## Appendix: Limits and scaling of inverse-power capture

### Dimensions and barrier

Two particles with reduced mass $\mu$, collision energy $E=\mu v^2/2$ and impact parameter $b$ move classically in $V=-C_n/R^n$, with $C_n>0$ and $n>2$. Trajectories reaching $R=0$ are captured. The length formed from $\mu$, $E$ and $C_n$ is $(C_n/E)^{1/n}$, so the cross section has the mass-independent form $\sigma=\pi f(n)(C_n/E)^{2/n}$.

The effective potential $Eb^2/R^2-C_n/R^n$ peaks at $R_b^{n-2}=nC_n/(2Eb^2)$, with height $(n-2)C_n/(2R_b^n)$. This centrifugal barrier grows with $b$. Equating it to $E$ gives the orbiting radius $R_o$ and the capture limit:

$$R_o^n=\frac{(n-2)C_n}{2E},\qquad b_{\max}^2=\frac{nR_o^2}{n-2},$$

$$\sigma=\pi b_{\max}^2=\frac{\pi n}{n-2}\left[\frac{(n-2)C_n}{2E}\right]^{2/n}.$$

### The exponent

With $p=2/n$, the prefactor is $f=p^{-p}(1-p)^{p-1}$, symmetric under $p\leftrightarrow1-p$. Expansion gives

$$\ln f=\epsilon(1-\ln\epsilon)+O(\epsilon^2),$$

where $\epsilon=p$ for $n\to\infty$ and $\epsilon=1-p$ for $n\to2$. Thus $f\to1$ at both ends. Since $d\ln f/dp=\ln[(1-p)/p]$, the maximum is $f=2$ at $n=4$.

For a Maxwell distribution, with $y=E/k_BT$ and $\bar v=\sqrt{8k_BT/\pi\mu}$, the rate coefficient is

$$k=\bar v\int_0^\infty\sigma\,y\,e^{-y}dy=\pi f\bar v\,\Gamma(2-p)\left(\frac{C_n}{k_BT}\right)^p\propto T^{1/2-2/n}.$$

From here on $n=4$, for which $\sigma=2\pi\sqrt{C_4/E}$ and $k$ takes the temperature-independent Langevin value $k_L=2\pi\sqrt{2C_4/\mu}$.

### High energy

Add an absorbing core of radius $a$. The orbiting radius falls inside it above the crossover $E_a=C_4/a^4$. The grazing trajectory then limits capture, so $\sigma=\pi a^2(1+E_a/E)$ for $E>E_a$. Averaging both branches, with $x=E_a/k_BT$, gives

$$\frac{k}{k_L}=\operatorname{erf}\sqrt x+\frac{e^{-x}}{\sqrt{\pi x}}.$$

For $x\gg1$, the asymptotic series of the error function yields $k/k_L\simeq1+e^{-x}/(2\sqrt\pi\,x^{3/2})$. For $x\ll1$, its power series yields the corrected hard-sphere rate $k=\pi a^2\bar v\,[1+x+O(x^2)]$.

At what temperature does the core take over from Langevin capture? The plot of $k/k_L$ against $k_BT/E_a$, a single curve for all $\mu$, $C_4$ and $a$, shows that the rate stays on the Langevin plateau almost up to $k_BT=E_a$, where it exceeds $k_L$ by only 5.0%. Above this crossover it soon joins the corrected hard-sphere rate, and approaches the bare value $\pi a^2\bar v\propto\sqrt T$ more slowly.

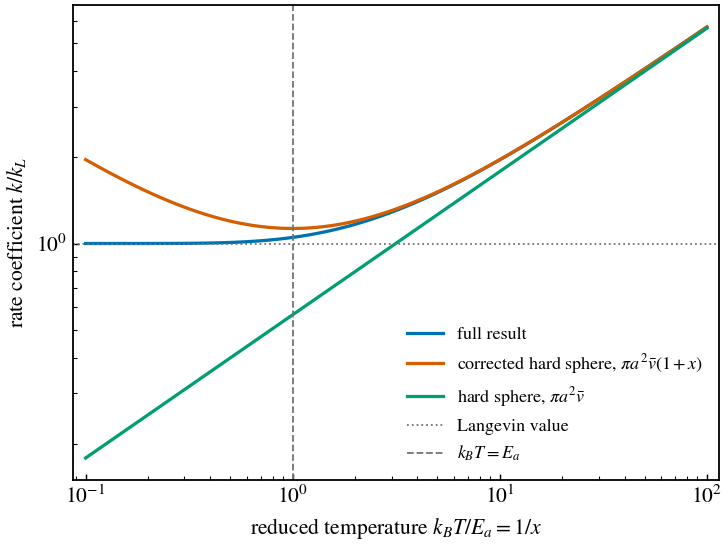

### Low energy

Planck's constant supplies the scales $R^*=\sqrt{2\mu C_4}/\hbar$ and $E^*=\hbar^2/(2\mu R^{*2})$. The largest captured angular momentum is $L=\mu vb_{\max}=\sqrt2\,\hbar(E/E^*)^{1/4}$. At the crossover $E=E^*$, $L^2$ equals the p-wave value $2\hbar^2$.

For $E\ll E^*$, the s wave dominates by Wigner's threshold law. Take $a\ll R^*$ and reflection-free absorption at short range. The zero-energy radial equation $u''+R^{*2}u/R^4=0$ has the inward-travelling solution $u=Re^{iR^*/R}$, which tends to $R+iR^*$ at large $R$. Matching to $e^{-i\kappa R}-Se^{i\kappa R}$, with $\kappa=\mu v/\hbar$, gives $(1-S)/(1+S)\simeq\kappa R^*$. Hence, as $E\to0$,

$$v\sigma=\frac{\pi v}{\kappa^2}\left(1-|S|^2\right)\to\frac{4\pi\hbar R^*}{\mu}=2k_L.$$

### Numbers

An ion of charge $q$, here one elementary charge, and a neutral of isotropic polarisability volume $\alpha'$ have $C_4=\alpha'q^2/(8\pi\varepsilon_0)$ in SI units. Consider two Maxwellian model pairs: a hybrid-trap pair with the masses of Ca⁺ and Rb, and a process-plasma pair with those of Ar⁺ and SiH₄. Both have an assumed core radius of 0.5 nm. The entries $R_o$, $\sigma$ and $L$ refer to $E=k_BT$.

| Quantity | Trap model | Plasma model |
|---|---|---|
| Masses (amu) | 40 and 87 | 40 and 32 |
| $T$ | 10 mK | 500 K |
| Assumed $\alpha'$ (Å³) | 50 | 5 |
| $E^*/k_B$ (K) | 1.88 × 10⁻⁷ | 4.46 × 10⁻⁶ |
| $E_a/k_B$ (K) | 6680 | 668 |
| $R_o$ (nm) | 14.3 | 0.538 |
| $\sigma$ (cm²) | 1.28 × 10⁻¹¹ | 1.82 × 10⁻¹⁴ |
| $L/\hbar$ | 21.5 | 146 |
| $k_L$ (cm³/s) | 3.16 × 10⁻⁹ | 1.24 × 10⁻⁹ |

In the trap model, $k_BT$ lies more than four orders of magnitude from each crossover, inside the Langevin window $E^*\ll k_BT\ll E_a$. The plasma model lies near the upper crossover, at $x=$ 1.34, where the core raises $k$ above $k_L$ by 2.6%.